# The Frobenius character formula: limits, scaling and the five protons of CH₅⁺

## Statement

**Conventions.** Each of $N\ge2$ identical particles has $m$ one-particle states. A permutation of cycle type $\mu$ has $a_j$ cycles of length $j$, and $\ell=\sum_j a_j$ cycles in all. The irreducible representations of $S_N$ are labelled by partitions $\lambda$ of $N$, with rows $\lambda_1\ge\lambda_2\ge\dots$ padded with zeros. The symmetric one is $[N]$ and the antisymmetric one is $[1^N]$. The character is $\chi^\lambda(\mu)$ and the dimension is $f^\lambda$. For variables $x_1,\dots,x_m$, define

$$p_\mu=\prod_j\Big(\sum_i x_i^{\,j}\Big)^{a_j},\qquad \Delta=\prod_{i<j}(x_i-x_j),\qquad s_\lambda=\frac{\det\big(x_i^{\lambda_j+m-j}\big)}{\Delta}.$$

**Frobenius formula.** With $\lambda$ running over partitions of at most $m$ nonzero rows,

$$p_\mu=\sum_\lambda\chi^\lambda(\mu)\,s_\lambda,\tag{1}$$

$$\chi^\lambda(\mu)=\text{coefficient of }\prod_{i=1}^m x_i^{\lambda_i+m-i}\text{ in }\Delta\,p_\mu.\tag{2}$$

Three quantities describe its limits. The ratio $r_\lambda$ is the character of a transposition divided by $f^\lambda$, and $C_\lambda=\tfrac12N(N-1)\,r_\lambda$. The weight $w_\lambda$ is the fraction of the $m^N$-dimensional product space that has symmetry $\lambda$.

**Small $m$.** The weight vanishes if $\lambda$ has more than $m$ rows. For $m=1$ this leaves $[N]$. For $m=2$, the case of spin 1/2, it leaves $[N-k,k]$ with $0\le k\le N/2$ and total spin $I=N/2-k$. In particular,

$$\chi^{[N-1,1]}=a_1-1,\qquad \chi^{[N-2,2]}=\tfrac12a_1(a_1-3)+a_2,\tag{3}$$

where the second formula requires $N\ge4$.

**Small and large $N$.** For $[N-k,k]$,

$$f_k(N)=\binom Nk\frac{N-2k+1}{N-k+1},\tag{4}$$

$$r=1-\frac{2k(N+1-k)}{N(N-1)}=\frac12+\frac{2I(I+1)-3N/2}{N(N-1)}.\tag{5}$$

At the smallest allowed size, $N=2k$, the ratio is $r=\tfrac12-3/[2(N-1)]$. For $N\to\infty$ at fixed $k$,

$$f_k=\frac{N^k}{k!}\Big[1-\frac{k(k+1)}{2N}+O(N^{-2})\Big],\qquad r=1-\frac{2k}{N}+\frac{2k(k-2)}{N^2}+O(N^{-3}).\tag{6}$$

For $N\to\infty$ at fixed $I$, instead, $r=\tfrac12-3/(2N)+O(N^{-2})$. The crossover between $r<\tfrac12$ and $r>\tfrac12$ lies at $I(I+1)=3N/4$, a spin that scales as $\sqrt N$.

**Large $m$.** At fixed $N$,

$$w_\lambda=\frac{(f^\lambda)^2}{N!}\Big[1+\frac{C_\lambda}{m}+O(m^{-2})\Big].\tag{7}$$

The first correction is bounded in magnitude by $u=N(N-1)/(2m)$. The weights $w_+$ of $[N]$ and $w_-$ of $[1^N]$ attain this bound, so their crossover is $u=1$, or $m_\times=N(N-1)/2$. For $N\to\infty$ at fixed $u$,

$$\ln(N!\,w_\pm)=\pm u-\frac{2u^2}{3N}+O(N^{-2}).\tag{8}$$

## Proofs

### The formula

Let $X=\mathrm{diag}(x_1,\dots,x_m)$ act on every particle, and let $P$ be a permutation of type $\mu$. A product state contributes to $\mathrm{tr}(PX^{\otimes N})$ when its one-particle labels are constant along each cycle of $P$. A cycle of length $j$ then supplies the factor $\sum_i x_i^{\,j}$, so the trace is $p_\mu$.

Schur–Weyl duality decomposes the product space as $\bigoplus_\lambda V_\lambda\otimes U_\lambda$, over partitions of at most $m$ rows. Here $V_\lambda$ carries the character $\chi^\lambda$ of $S_N$. The factor $U_\lambda$ is an irreducible representation of $GL(m)$, whose character is $s_\lambda$ by Weyl's formula. Taking the trace in this decomposition gives (1).

Multiply (1) by $\Delta$. Each determinant contains one monomial whose exponents decrease strictly from $x_1$ to $x_m$: its diagonal term, with coefficient $+1$. Different partitions give different monomials, which proves (2).

### Dimensional analysis

Give all $x_i$ a common unit. Both $p_\mu$ and $s_\lambda$ are homogeneous of degree $N$, so the characters are pure numbers. The product $\Delta p_\mu$ has degree $N+m(m-1)/2$, equal to the sum of the exponents in (2). One variable may therefore be set to 1 without losing a coefficient. Since $V_\lambda$ does not depend on $m$, this parameter changes the weights but leaves the characters fixed.

### Two rows

For $m=2$, put $x_1=1$ and $x_2=t$. By (2), $\chi^{[N-k,k]}$ is the coefficient of $t^k$ in

$$(1-t)\prod_j(1+t^j)^{a_j}=1+(a_1-1)\,t+\Big[\binom{a_1}{2}+a_2-a_1\Big]t^2+\dots,$$

which gives (3). The dimension of $U_\lambda$ is $s_\lambda(1,1)=N-2k+1=2I+1$.

For the identity the polynomial is $(1-t)(1+t)^N$. Hence $f_k=\binom Nk-\binom N{k-1}$, which is (4). For a transposition, write $1+t^2=(1+t)^2-2t$. The character becomes $f_k(N)-2f_{k-1}(N-2)$, with $f_{-1}=0$, and (4) gives

$$\frac{f_{k-1}(N-2)}{f_k(N)}=\frac{k(N+1-k)}{N(N-1)}.$$

This proves (5), whose second form uses $k(N+1-k)=N(N+2)/4-I(I+1)$. It follows that

$$C_\lambda=\tfrac14N(N-4)+I(I+1).\tag{9}$$

In (4), the binomial contributes the relative correction $-k(k-1)/(2N)$ to $N^k/k!$, and the fraction contributes $-k/N$. Their sum is the correction in (6). The expansions of $r$ follow from (5) with $1/(N-1)=N^{-1}+N^{-2}+\dots$

### Many one-particle states

At $x_i=1$, equation (1) reads $m^\ell=\sum_\lambda\chi^\lambda(\mu)\dim U_\lambda$. Orthogonality of the characters gives

$$w_\lambda=\frac{f^\lambda\dim U_\lambda}{m^N}=\frac{f^\lambda}{N!}\sum_P\chi^\lambda(P)\,m^{\ell(P)-N}.$$

The identity has $\ell=N$, the $N(N-1)/2$ transpositions have $\ell=N-1$, and all other permutations have $\ell\le N-2$. This proves (7). A transposition has eigenvalues $\pm1$, so $|r_\lambda|\le1$ and $|C_\lambda|/m\le u$.

Counting occupation numbers gives $\binom{m+N-1}{N}$ symmetric and $\binom mN$ antisymmetric states, so

$$N!\,w_\pm=\prod_{j=1}^{N-1}\Big(1\pm\frac jm\Big).\tag{10}$$

For $m\gg N$ the logarithm is $\pm u-N(N-1)(2N-1)/(12m^2)+O(N^4/m^3)$. Substituting $m=N(N-1)/(2u)$ gives (8).

## Five protons: CH₅⁺

### Characters and weights

The protons are treated as five identical fermions of spin 1/2. The class sizes are $N!/\prod_j j^{a_j}a_j!$, and (3) supplies the nontrivial characters of the spin space.

| Cycle type | $1^5$ | $2\,1^3$ | $2^2\,1$ | $3\,1^2$ | $3\,2$ | $4\,1$ | $5$ |
|---|---|---|---|---|---|---|---|
| Class size | 1 | 10 | 15 | 20 | 20 | 30 | 24 |
| $[5]$, $I=5/2$ | 1 | 1 | 1 | 1 | 1 | 1 | 1 |
| $[4,1]$, $I=3/2$ | 4 | 2 | 0 | 1 | −1 | 0 | −1 |
| $[3,2]$, $I=1/2$ | 5 | 1 | 1 | −1 | 1 | −1 | 0 |
| $2^\ell$ | 32 | 16 | 8 | 8 | 4 | 4 | 2 |

Each column obeys (1) in the form $2^\ell=6\chi^{[5]}+4\chi^{[4,1]}+2\chi^{[3,2]}$.

For $N=5$ the crossover is $m_\times=10$, where (10) gives $5!\,w_+$ = 2.40 and $5!\,w_-$ = 0.302. At $m$ = 100 the values are 1.104 and 0.9035, against 1.100 and 0.9000 from (7). The proton spins, with $m=2$, lie on the small-$m$ side and have $w_-=0$.

### A tunnelling model

Assume that the spatial states are spanned by $5!$ orthonormal configurations, one for each assignment of the protons to five inequivalent sites. They carry the regular representation, which contains each $\lambda$ a total of $f^\lambda$ times. Assume also that every pair exchange $P_{ij}$ has the same amplitude:

$$H=-J\sum_{i<j}P_{ij},$$

with an assumed $J$ = 0.1 meV. The energies and populations below belong to this model.

The sum commutes with all permutations. By Schur's lemma it is a constant on each irreducible representation, and its trace shows that constant to be $C_\lambda$.

Overall antisymmetry pairs spin symmetry $\lambda$ with the conjugate spatial symmetry, in which rows and columns are interchanged and the character is $\mathrm{sgn}(P)\chi^\lambda(P)$. Each such pair of representations yields one antisymmetric state. The level of spin $I$ thus has energy $E_I=+JC_\lambda$, given by (9), and degeneracy $g_I=(2I+1)f^\lambda$.

| $I$ | Spatial symmetry | $E_I/J$ | $g_I$ |
|---|---|---|---|
| 1/2 | $[2,2,1]$ | 2 | 10 |
| 3/2 | $[2,1^3]$ | 5 | 16 |
| 5/2 | $[1^5]$ | 10 | 6 |

The symmetric spatial state at $-10J$ would need spin symmetry $[1^5]$, whose weight is zero. The lowest allowed level lies $12J$ = 1.20 meV above it.

### Temperature limits

Assume thermal equilibrium among the three spin species. The populations $n_I$ depend on $J$ and the temperature $T$ through the single ratio $y=J/(k_BT)$:

$$n_I=\frac{g_I\,e^{-yE_I/J}}{10e^{-2y}+16e^{-5y}+6e^{-10y}}.\tag{11}$$

Weighted by $g_I$, the values $E_I/J$ have mean 5 and variance $15/2$. For $y\ll1$ the denominator is therefore $32e^{-5y}[1+\tfrac{15}{4}y^2+O(y^3)]$, and

$$n_{1/2}=\tfrac5{16}(1+3y)+O(y^2),\qquad n_{3/2}=\tfrac12-\tfrac{15}{8}y^2+O(y^3),\qquad n_{5/2}=\tfrac3{16}(1-5y)+O(y^2).$$

The limiting values are the weights $w_\lambda$ at $m=2$. The linear term of $n_{3/2}$ vanishes because $I=3/2$ lies at the crossover $I(I+1)=3N/4$, where the energy equals the mean.

For $y\gg1$, dividing by the first term of the denominator gives

$$n_{1/2}=1-\tfrac85e^{-3y}+O(e^{-6y}).$$

The populations $n_{1/2}$ and $n_{3/2}$ cross where $10e^{-2y}=16e^{-5y}$, that is, at

$$T_\times=\frac{3J}{k_B\ln(8/5)}.$$

The ratio $n_{5/2}/n_{1/2}=\tfrac35e^{-8y}$ stays below 1. The most populated species is thus $I=1/2$ below $T_\times$ and $I=3/2$ above it. Equation (11) gives the following values, the middle row being the crossover.

| $T$ (K) | $y$ | $n_{1/2}$ | $n_{3/2}$ | $n_{5/2}$ |
|---|---|---|---|---|
| 1 | 1.16 | 0.953 | 0.0469 | 5.31 × 10⁻⁵ |
| 7.41 | 0.157 | 0.461 | 0.461 | 0.0789 |
| 50 | 0.0232 | 0.334 | 0.499 | 0.167 |

At 1 K the large-$y$ expansion gives $n_{1/2}$ = 0.951, and at 50 K the small-$y$ expansion gives $n_{1/2}$ = 0.334.

Equation (11) joins these two limits, as the plot of the three populations against $T$ at the assumed $J$ = 0.1 meV shows. On warming, $n_{1/2}$ falls from 1 and crosses $n_{3/2}$ at $T_\times$ = 7.41 K, while $n_{5/2}$ remains the smallest throughout. At high temperature the curves for $I=1/2$, $3/2$ and $5/2$ level off at the weights $5/16$, $1/2$ and $3/16$, with $n_{3/2}$ settling first because it has no term linear in $y$.

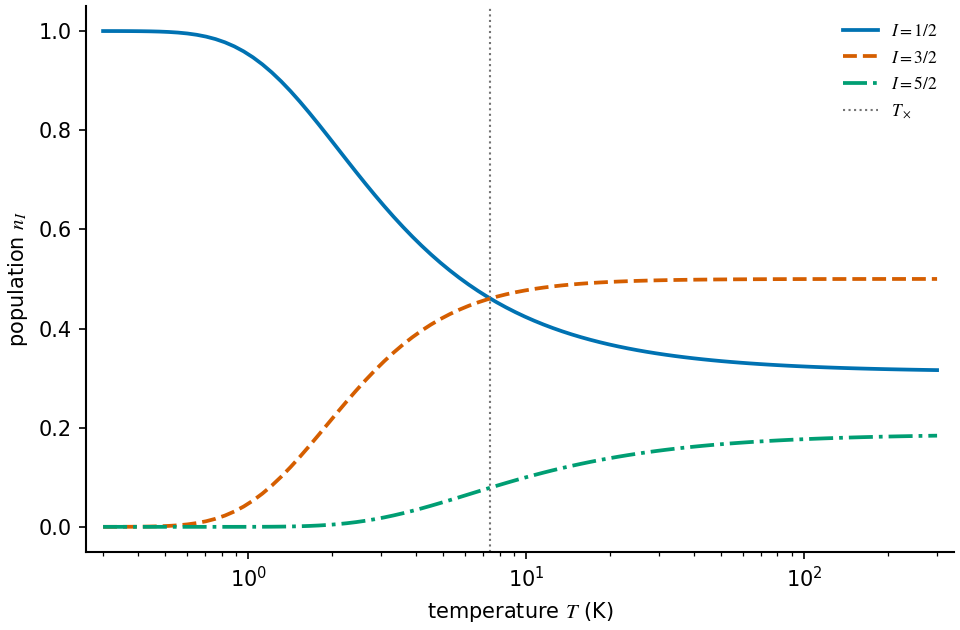

